SOLUTION KEY: Mean transport-limited growth rate over a flat susceptor
Growth from SiH2Cl2 in H2 at 100 Torr and high flow [20 marks]

TASK

Gas with free-stream speed U flows along a flat susceptor of length L. Find the mean mass-transfer coefficient h_m and the mean growth rate from the smallest boundary-layer model, in which each field has one straight-line profile. Compare the result with the solution of the full laminar boundary-layer equations.

PREMISES AND CONVENTIONS

The coordinate x runs downstream from the leading edge, and y runs from the surface into the gas. The flow is steady, laminar and two-dimensional. Its boundary layer is thin compared with L, and U does not depend on x. The gas has one temperature, a constant kinematic viscosity ν and a constant diffusivity D of SiH2Cl2. Both the velocity layer and the concentration layer start at x = 0.

SiH2Cl2 is dilute, with number density c(x,y) and free-stream value c0. It reacts at the surface alone. Transport limitation means c = 0 at y = 0. Each arriving molecule leaves its Si atom in the film, and the gas velocity normal to the surface is zero at y = 0. Thermal diffusion is left out of the model.

The local coefficient h_x is defined by

  D (∂c/∂y) at y = 0  =  h_x c0,

and h_m is the average of h_x over 0 < x < L. The dimensionless groups are Re_L = UL/ν and Sc = ν/D. The straight-line model is solved for Sc ≥ 1.

(a) INTEGRAL BALANCES [3 marks]

Let u and v be the velocity components along x and y. The boundary-layer equations are

  ∂u/∂x + ∂v/∂y = 0,
  u ∂u/∂x + v ∂u/∂y = ν ∂²u/∂y²,
  u ∂c/∂x + v ∂c/∂y = D ∂²c/∂y².

With the first equation, the second can be written as

  ∂[u(U − u)]/∂x + ∂[v(U − u)]/∂y = −ν ∂²u/∂y².

Integrate over y from the surface to the free stream. The term with v vanishes at both ends, because v = 0 at the surface and u = U in the free stream. This leaves

  (1)  d/dx ∫ u(U − u) dy = ν (∂u/∂y) at y = 0.

The same steps applied to c give

  (2)  d/dx ∫ u(c0 − c) dy = D (∂c/∂y) at y = 0.

(b) THE SMALLEST MODEL [5 marks]

Use one straight line for each field:

  u = U y/δ for y < δ, and u = U above;
  c = c0 y/Δ for y < Δ, and c = c0 above.

The two unknowns are the thicknesses δ(x) and Δ(x) = ζδ, with ζ ≤ 1.

Velocity layer. The integral in (1) is U²δ/6, so

  (U²/6) dδ/dx = νU/δ.

With δ(0) = 0 this gives

  (3)  δ² = 12 νx/U.

Concentration layer. Since ζ ≤ 1, the straight part of u covers the whole range in which c differs from c0. The integral in (2) is therefore U c0 ζ²δ/6, and

  (U/6) d(ζ²δ)/dx = D/(ζδ).

Insert (3) and set w = ζ³. The equation becomes linear:

  w + (4/3) x dw/dx = 1/Sc,
  w = 1/Sc + K x^(−3/4).

A positive K makes ζ exceed 1 near the leading edge, and a negative K makes ζ³ negative there. Hence K = 0 and

  (4)  ζ = Sc^(−1/3).

The condition ζ ≤ 1 is met for Sc ≥ 1. The one-third power of the Schmidt number thus follows in closed form: the flow that feeds the thin concentration layer has a speed proportional to y.

(c) LOCAL AND MEAN COEFFICIENT [4 marks]

The slope of the concentration line gives

  h_x = D/Δ = D Sc^(1/3) [U/(12 νx)]^(1/2).

The average of x^(−1/2) over 0 < x < L is 2 L^(−1/2). The mean coefficient is therefore twice the local coefficient at the trailing edge:

  (5)  h_m = (1/√3) (D/L) Re_L^(1/2) Sc^(1/3).

Written out in the separate variables,

  (6)  h_m = (1/√3) D^(2/3) ν^(−1/6) (U/L)^(1/2).

Check by mass balance. The SiH2Cl2 missing from the stream at x = L, per unit width and time, is U c0 ζ²δ(L)/6. With (3) and (4) this equals L h_m c0, which is the amount delivered to the surface.

Growth rate. Let n be the number of Si atoms per volume of film. The mean growth rate is

  (7)  r_m = h_m c0/n.

At fixed D, ν, c0 and n, r_m is proportional to (U/L)^(1/2). A fourfold speed doubles it, and a fourfold susceptor length halves it.

(d) THE FULL BOUNDARY-LAYER SOLUTION [4 marks]

Set η = y [U/(νx)]^(1/2), u = U f′(η) and c = c0 θ(η). Continuity gives v = ½ (νU/x)^(1/2) (ηf′ − f), and the equations of part (a) become

  f‴ + ½ f f″ = 0,  f(0) = f′(0) = 0,  f′(∞) = 1;
  θ″ + ½ Sc f θ′ = 0,  θ(0) = 0,  θ(∞) = 1.

The first line is the Blasius problem. Neither line contains U, L or x, so θ′(0) depends on Sc alone. From h_x = D θ′(0) [U/(νx)]^(1/2) and the same average over x,

  (8)  h_m = C(Sc) (D/L) Re_L^(1/2) Sc^(1/3),  C(Sc) = 2 θ′(0)/Sc^(1/3).

The proportionality to (U/L)^(1/2) therefore holds in the full boundary-layer problem at every fixed Sc.

For Sc = 1 the function f′ satisfies the equation and both boundary conditions of θ. Hence C(1) = 2a with a = f″(0).

To obtain a, solve F‴ + ½ F F″ = 0 with F(0) = F′(0) = 0 and F″(0) = 1. Then f(η) = λF(λη) satisfies the Blasius problem if λ = F′(∞)^(−1/2), and a = λ³. Near the surface,

  F(z) = Σ (−½)^k A_k z^(3k+2)/(3k+2)!,  A_0 = 1,
  A_k = Σ binom(3k−1, 3j) A_j A_(k−1−j),  j = 0 … k−1.

The series is summed through k = 7 up to z = 2. Let F0, F1 and F2 be the values of F, F′ and F″ at that joint. Beyond it, with s = z − 2, one iteration of the integrated equation gives

  F″ ≈ F2 exp[−½F0 s − ¼F1 s² − ¼F2 J(s)],
  J(s) = ∫ (s − t)² exp(−½F0 t − ¼F1 t²) dt,  t from 0 to s.

The result is a = 0.332 and C(1) = 0.664. Moving the joint to z = 9/5 changes a by less than 0.02 %.

Using C(1) at the Schmidt number of part (e) gives the compact statement

  (9)  h_m = 0.664 (D/L) Re_L^(1/2) Sc^(1/3).

It is the boundary-layer result at Sc = 1. Part (f) gives the error of its constant at the Schmidt number of part (e). The coefficient at any given Sc follows from θ′ being proportional to (f″)^Sc:

  (10)  C(Sc) = 2λ/[Sc^(1/3) I(Sc)],  I(Sc) = ∫ (F″)^Sc dz,  z from 0 to ∞.

(e) NUMBERS [3 marks]

Conditions: pressure p = 100 Torr, gas temperature T = 1000 K, U = 20 m/s, L = 0.3 m and SiH2Cl2 mole fraction 1 %.

Assumed parameters of the model gas at these conditions: ν = 60 cm²/s and D = 25 cm²/s. The assumed atomic density of the model film is n = 5 × 10²² cm⁻³. The rates below belong to this model.

The ideal-gas law gives c0 = 9.66 × 10¹⁵ cm⁻³. The dimensionless groups are Re_L = 1000 and Sc = 2.40, so the condition Sc ≥ 1 is met.

At the trailing edge the straight-line model gives δ = 32.9 mm and Δ = 24.5 mm. The ratio δ/L is 0.110.

Mean coefficients and growth rates:

  Straight-line model, (5):
    constant 0.577, h_m = 20.4 cm/s, r_m = 39.3 nm/s

  Compact statement, (9):
    constant 0.664, h_m = 23.4 cm/s, r_m = 45.3 nm/s

  Full boundary-layer solution at this Sc, (8) and (10):
    constant 0.671, h_m = 23.7 cm/s, r_m = 45.8 nm/s

(f) COMPARISON [1 mark]

The straight-line model has the same powers of D/L, Re_L and Sc as (9), and the same factor of two between the mean and the trailing-edge coefficient. The difference lies in the constant: 1/√3 = 0.577 in place of 0.664, a ratio of 0.869. This ratio is independent of U, L, D and ν.

At the Schmidt number used here, the full coefficient exceeds C(1) by 1.1 %. This is the error made by carrying the constant from Sc = 1 to this gas mixture, relative to C(1).

The plot below shows the constant C(Sc) from (10), which depends on Sc alone, together with the fixed constants of (9) and (5); the vertical line marks Sc = 2.40. The full constant starts at C(1) and rises slowly with Sc. Over the plotted range this rise is much smaller than the gap between C(1) and the straight-line value 1/√3.

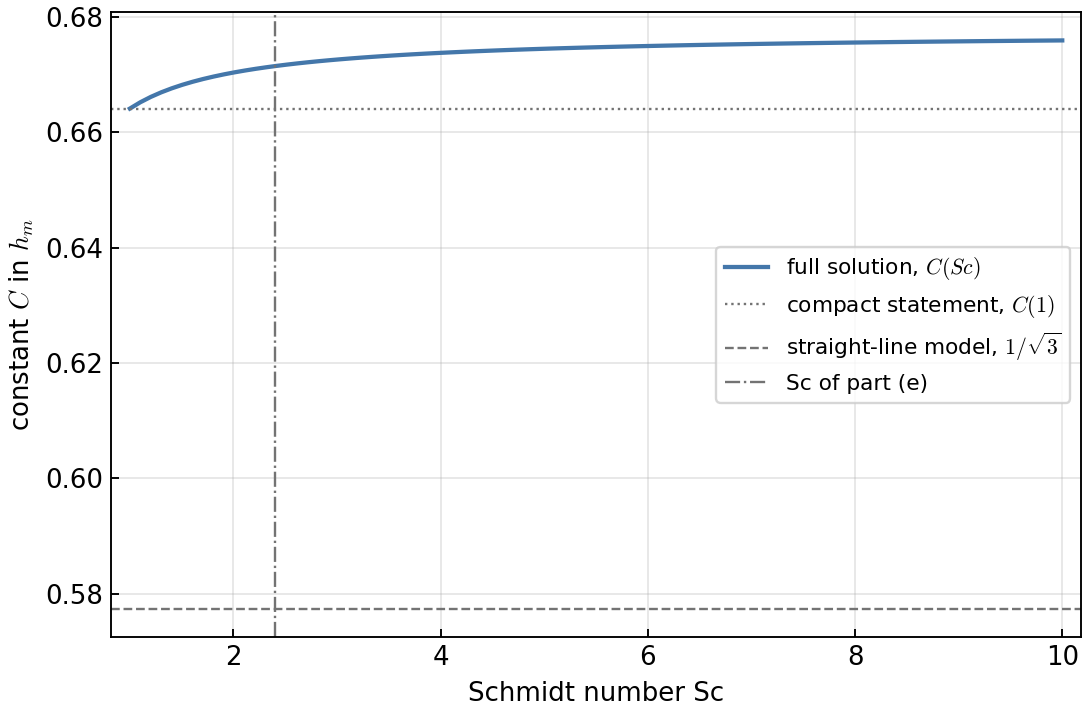

ANSWER

  h_m = C(Sc) (D/L) Re_L^(1/2) Sc^(1/3), with C(1) = 0.664 and C(2.40) = 0.671,
  r_m = h_m c0/n ∝ (U/L)^(1/2) at fixed D, ν, c0 and n.

For Sc ≥ 1 the two-line model gives the same law with the constant 1/√3 in place of C(Sc).